QUESTION: Strain terms of Γ8 and Γ6 bands from symmetry, and silicon under [001] stress

I have the formula E = a tr ε ± √(…) for a Γ8 band under strain, with constants a, b, d. Why three constants, where does the root come from, and when is the splitting isotropic? For a Γ6 band in a Td crystal I am told that two terms couple strain, spin and k. Why two? And what is left of all this in Si stressed along [001]?

ANSWER

I split this into seven problems, each with its solution. The last two apply the result to silicon.

Conventions. The axes x, y, z are the cubic axes. ε_ij is the symmetric strain tensor, so ε_xy is half the engineering shear, and tr ε = ε_xx + ε_yy + ε_zz. Energies are electron energies, counted upwards. J_x, J_y, J_z are the spin-3/2 matrices without ħ, σ_x, σ_y, σ_z are the Pauli matrices, and {A,B} = (AB + BA)/2. "+ cyc" adds the terms obtained by x → y → z → x. Everything is kept to first order in ε, unless a solution says otherwise.

The method of invariants admits a term in the Hamiltonian if it is Hermitian, unchanged by time reversal, and unchanged when a symmetry operation of the unstrained crystal acts on ε, k and the matrices together. For a group with |G| elements, the number of independent invariants in a representation with character χ is (1/|G|) Σ χ(g), summed over the group.

PROBLEM 1. How does strain decompose under Td?

Show that the six strain components split into three different irreducible parts, of dimensions 1, 2 and 3.

Solution. An operation R turns ε into RεRᵀ, and it turns the products k_i k_j into each other in the same way. For a symmetric tensor the character is

χ_s(R) = [(tr R)² + tr(R²)]/2.

The 24 operations of Td fall into five classes. With tr R for a polar vector:

identity (1 element): tr R = 3, χ_s = 6
C3 (8 elements): tr R = 0, χ_s = 0
C2 (3 elements): tr R = −1, χ_s = 2
S4 (6 elements): tr R = −1, χ_s = 0
mirrors (6 elements): tr R = 1, χ_s = 2

The average of χ_s² equals the sum of the squared multiplicities of the irreducible parts:

(1·6² + 8·0 + 3·2² + 6·0 + 6·2²)/24 = 3.

Three is a sum of squares of whole numbers in one way, 1 + 1 + 1. So there are three parts, all different, each occurring once.

They can be written down directly. Every operation of Td maps each cubic axis onto a cubic axis, up to sign. It therefore permutes the diagonal components among themselves, and permutes the shears among themselves up to sign. Since the trace is invariant, the parts are

A1: ε_xx + ε_yy + ε_zz
E: 2ε_zz − ε_xx − ε_yy and √3(ε_xx − ε_yy)
T2: ε_yz, ε_zx, ε_xy

The shears belong to T2, the representation of a polar vector, because the product xyz is invariant under Td, which makes yz transform like x.

The group Oh consists of Td and the products of its elements with inversion. Strain is even under inversion, so the same three parts appear there.

PROBLEM 2. What is the Γ8 strain Hamiltonian at k = 0?

Find all 4×4 terms linear in strain.

Solution. The Hermitian 4×4 matrices form a space of 16 dimensions. Under rotations it splits into tensors of rank 0, 1, 2 and 3, with 1 + 3 + 5 + 7 members, and the rank-L members are symmetrised products of L factors J. Time reversal changes the sign of each J. Strain is unchanged by time reversal, so it can multiply the even ranks 0 and 2, which have six members in total.

These six are spanned by the products {J_i,J_j}. J is an axial vector, and the extra sign that an improper operation gives to an axial vector cancels in a product of two. The six matrices therefore transform exactly like ε_ij, and decompose into A1 + E + T2 as well.

An invariant pairs a part of the strain with the same part of the matrices. Three different parts, each occurring once on both sides, give three invariants and three constants. With J_x² + J_y² + J_z² = 15/4 they can be arranged as

H8 = a tr ε − b [(J_x² − 5/4) ε_xx + cyc] − (2d/√3) [{J_x,J_y} ε_xy + cyc].

The minus signs and the factor 2/√3 are the convention that defines b and d. The constant a belongs to A1, b to E and d to T2.

PROBLEM 3. What are its eigenvalues?

Derive the square-root formula without solving a quartic equation.

Solution. Order the basis as m = 3/2, 1/2, −1/2, −3/2, with m the eigenvalue of J_z. Read the four positions as a product of two two-valued indices. Let τ be the Pauli matrices of the first index (the upper or lower pair) and s those of the second (the position within the pair). Working out the products of J gives

(2/√3){J_y,J_z} = τ_z s_y
(2/√3){J_z,J_x} = τ_z s_x
(2/√3){J_x,J_y} = τ_y
(1/√3)(J_x² − J_y²) = τ_x
J_z² − 5/4 = τ_z s_z

Each of the five squares to one, and any two of them anticommute.

The diagonal strains need J_x² and J_y² in this language:

J_x² − 5/4 = −(1/2) τ_z s_z + (√3/2) τ_x
J_y² − 5/4 = −(1/2) τ_z s_z − (√3/2) τ_x

Call Q the part of H8 that contains b and d. Then

Q = −b [ε_zz − (ε_xx + ε_yy)/2] τ_z s_z − (√3/2) b (ε_xx − ε_yy) τ_x − d [ε_yz τ_z s_y + ε_zx τ_z s_x + ε_xy τ_y].

In Q² the cross terms cancel by anticommutation, and the squares of the five coefficients remain. The two with b combine through

[ε_zz − (ε_xx + ε_yy)/2]² + (3/4)(ε_xx − ε_yy)² = (1/2)[(ε_xx − ε_yy)² + cyc].

So Q² is the number

ρ² = (b²/2)[(ε_xx − ε_yy)² + cyc] + d²(ε_xy² + cyc)

times the unit matrix. The eigenvalues of Q are then +ρ or −ρ. Since Q has zero trace, each occurs twice when ρ > 0:

E = a tr ε ± √{ (b²/2)[(ε_xx − ε_yy)² + cyc] + d²(ε_xy² + cyc) }.

The hydrostatic part moves all four states together. The E and T2 parts split the quartet into two doublets, 2ρ apart.

PROBLEM 4. When is the splitting isotropic?

Stretch the crystal by a strain e along a unit vector n, so that ε_ij = e n_i n_j. How does ρ depend on n?

Solution. Put S = n_x² n_y² + n_y² n_z² + n_z² n_x². From n_x² + n_y² + n_z² = 1 it follows that

(1/2)[(n_x² − n_y²)² + cyc] = 1 − 3S,

and therefore

ρ² = e² [b² + (d² − 3b²) S].

S runs from 0 along [001] to 1/3 along [111]. Hence ρ is the same for all directions if and only if d² = 3b². For a general strain, this condition turns the root into

ρ² = (3/2) b² tr(ε′²), with ε′ = ε − (tr ε)/3,

where (tr ε)/3 multiplies the unit tensor. This form is invariant under every rotation.

The levels contain d², so they do not fix the sign of d. The choice d = √3 b does more than make the levels isotropic. It gives

H8 = a tr ε − b Σ_ij ({J_i,J_j} − (5/4)δ_ij) ε_ij,

which is a scalar when strain and J are rotated together.

As an example, take a model band with assumed constants b = −2 eV and d = −5 eV. For equal e, the ratio of the splitting along [111] to that along [001] is |d|/(√3|b|) = 1.44. This model band is anisotropic.

PROBLEM 5. Which strain terms does a Γ6 band have?

Find the terms linear in strain and of order zero or one in k, first for Td and then for Oh.

Solution. A Γ6 band is a spin doublet at k = 0, so the available matrices are the unit matrix and σ. Both σ and k change sign under time reversal, and ε does not.

Order zero in k: time reversal removes σ ε. The unit matrix needs an invariant made of strain alone. Problem 1 leaves the trace, which gives the term a6 tr ε.

First order in k: time reversal removes terms with k ε and the unit matrix. The products σ_i k_j ε_lm remain. The axial vector σ has the character det(R) tr R, and k has the character tr R. Their product is 9, 0, 1, −1, −1 on the five classes in the order of Problem 1. Multiplying by χ_s and averaging gives

(9·6 + 8·0·0 + 3·1·2 + 6·(−1)·0 + 6·(−1)·2)/24 = 2.

There are thus two invariants. To find them, pair σ and k to match the parts of the strain.

• The cross product of an axial and a polar vector is a polar vector, so σ×k belongs to T2. It pairs with the shears (ε_yz, ε_zx, ε_xy).
• The products σ_x k_x, σ_y k_y, σ_z k_z pair with differences of the diagonal strains.

Collecting the first pairing by components of σ gives

H6 = a6 tr ε + C_T [σ_x (ε_xy k_y − ε_xz k_z) + cyc] + C_E [σ_x k_x (ε_yy − ε_zz) + cyc].

Both brackets are unchanged by the cyclic rotation, since they are cyclic sums. It remains to check one S4 operation, because S4 and the cyclic rotation generate Td. Take (x, y, z) → (−y, x, −z). It acts as

k → (−k_y, k_x, −k_z)
σ → (σ_y, −σ_x, σ_z)
ε_xx ↔ ε_yy, ε_xy → −ε_xy, ε_xz → ε_yz, ε_yz → −ε_xz

In the second bracket, σ_x k_x (ε_yy − ε_zz) becomes −σ_y k_y (ε_xx − ε_zz), which is the σ_y term of the same bracket. The other terms exchange likewise, and so do those of the first bracket. The two brackets contain different strain components, so they are independent, and the count of two is exhausted.

The trace of the strain does not enter at first order in k. It would have to multiply an invariant of the form σ_i k_j, and the average of the product character is (9 + 0 + 3 − 6 − 6)/24 = 0.

In Oh there is inversion as well. It reverses k and leaves σ and ε alone. Both brackets change sign, so C_T = C_E = 0.

PROBLEM 6. What does [001] stress do to these bands?

A uniaxial stress X acts along z, positive for tension, with the side faces free. Find the strain and the levels, for a Td crystal and for silicon.

Solution. Free sides mean zero transverse stress. With the cubic stiffnesses C11 and C12, Hooke's law reads

C11 ε_zz + 2 C12 ε_xx = X
C12 ε_zz + (C11 + C12) ε_xx = 0

with ε_yy = ε_xx and no shear. The solution is

ε_zz = X (C11 + C12)/[(C11 − C12)(C11 + 2C12)]
ε_xx = −X C12/[(C11 − C12)(C11 + 2C12)]

and the two combinations that the bands need are

tr ε = X/(C11 + 2C12)
η = ε_zz − ε_xx = X/(C11 − C12).

Γ8 band. In Q, the coefficient of τ_z s_z is −bη and the others vanish. J_z stays diagonal, and

m = ±3/2: E = a tr ε − bη
m = ±1/2: E = a tr ε + bη

The splitting is 2|bη|. The constant d drops out, because there is no shear.

Γ6 band in Td. The C_T bracket vanishes, and the other becomes

−C_E η (σ_x k_x − σ_y k_y).

Its square is C_E² η² (k_x² + k_y²), so the two spin states split by 2|C_E η| √(k_x² + k_y²). For k along the stress axis this splitting is zero.

Silicon. Its space group, number 227, has the point group Oh. By Problem 5, a Γ6 band there has neither spin term. What remains of H6 is the common shift a6 tr ε.

Now the numbers for the valence band under compression, X = −0.2 GPa. The compiled stiffnesses of Si are C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018, temperature not stated). They give

ε_zz = −0.00154
ε_xx = ε_yy = 4.28 × 10⁻⁴
η = −0.00197

I treat the valence top as a Γ8 quartet with the assumed b = −2 eV of Problem 4 and an assumed a = 2 eV. The band energies below are therefore those of a model with the elastic constants of silicon.

common shift a tr ε: −1.36 meV
m = ±3/2, relative to it: −3.93 meV
m = ±1/2, relative to it: 3.93 meV
splitting: 7.87 meV

Compression puts the m = ±1/2 doublet on top in this model. Reversing the stress reverses η, and with it the order.

PROBLEM 7. Does the split-off band change the answer for silicon?

The compiled spin-orbit splitting of the Γ valence band of Si is Δ = 0.044 eV (300 K, Ioffe Institute NSM archive). Include the split-off doublet, and compare both signs of the stress.

Solution. Model the valence top by three orbital states with angular momentum L = 1, times spin 1/2, and let strain act on the orbital part alone. Measured from a tr ε, the Hamiltonian under [001] stress is

H = (Δ/3)(L·σ − 1) − 3bη (L_z² − 2/3).

L·σ equals 1 in the quartet and −2 in the doublet, so the unstrained levels are 0 and −Δ. The factor 3 makes b the same constant as before: the state m = 3/2 has L_z = 1 and spin up, and its energy is −3bη(1 − 2/3) = −bη.

Write δ = bη. The m = ±3/2 states have no partner with the same m, and they stay at −δ. For m = 1/2 there are two states, |L_z = 1, ↓⟩ and |L_z = 0, ↑⟩. In this basis H is

first diagonal element: −δ − 2Δ/3
second diagonal element: 2δ − Δ/3
off-diagonal element: √2 Δ/3

The trace is δ − Δ and the determinant is −2δ² − δΔ. The upper root is

E₊ = (1/2)[δ − Δ + √(Δ² + 2δΔ + 9δ²)],

and m = −1/2 gives the same by time reversal. For |δ| much smaller than Δ it becomes E₊ = δ + 2δ²/Δ + …, so the quartet formula is recovered at first order in strain.

The sign of the correction holds beyond that expansion. The expectation value of H in the quartet state m = 1/2 is δ, and the larger eigenvalue of a 2×2 Hermitian matrix cannot lie below an expectation value. Hence E₊ ≥ δ for either sign of stress: the split-off band pushes the m = ±1/2 doublet up.

The plot below shows the levels against the stress X, negative for compression, with b = −2 eV, Δ = 0.044 eV and the stiffnesses of Si held fixed. The m = ±1/2 curve with the split-off band touches the straight line of the isolated quartet at X = 0 and lies above it on both sides. Its distance from the m = ±3/2 line is therefore larger under compression than under tension of the same magnitude.

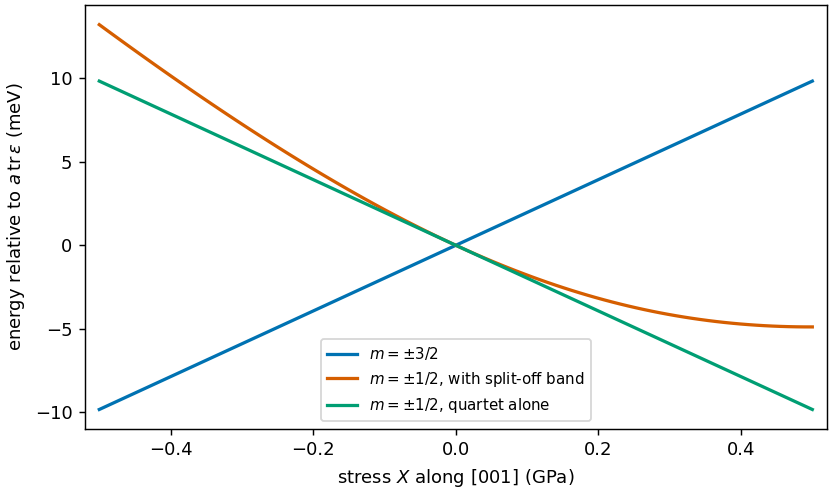

With the same b and the same stress magnitude as in Problem 6, relative to a tr ε:

Compression, X = −0.2 GPa
m = ±1/2: 4.57 meV
m = ±3/2: −3.93 meV
splitting: 8.50 meV

Tension, X = +0.2 GPa
m = ±1/2: −3.18 meV
m = ±3/2: 3.93 meV
splitting: 7.11 meV

The isolated quartet gave 7.87 meV for both. The upward push widens the splitting under compression, where m = ±1/2 is the upper doublet, by 8.1 %. It narrows the splitting under tension, where m = ±1/2 is the lower one, by 9.6 %.

So, for silicon under [001] stress: the Γ8 quartet splits into m = ±3/2 and m = ±1/2, by 2|b||X|/(C11 − C12) at first order in stress. The split-off band makes the two signs of stress unequal beyond that order, and inversion symmetry removes both strain-induced spin terms of a Γ6 band.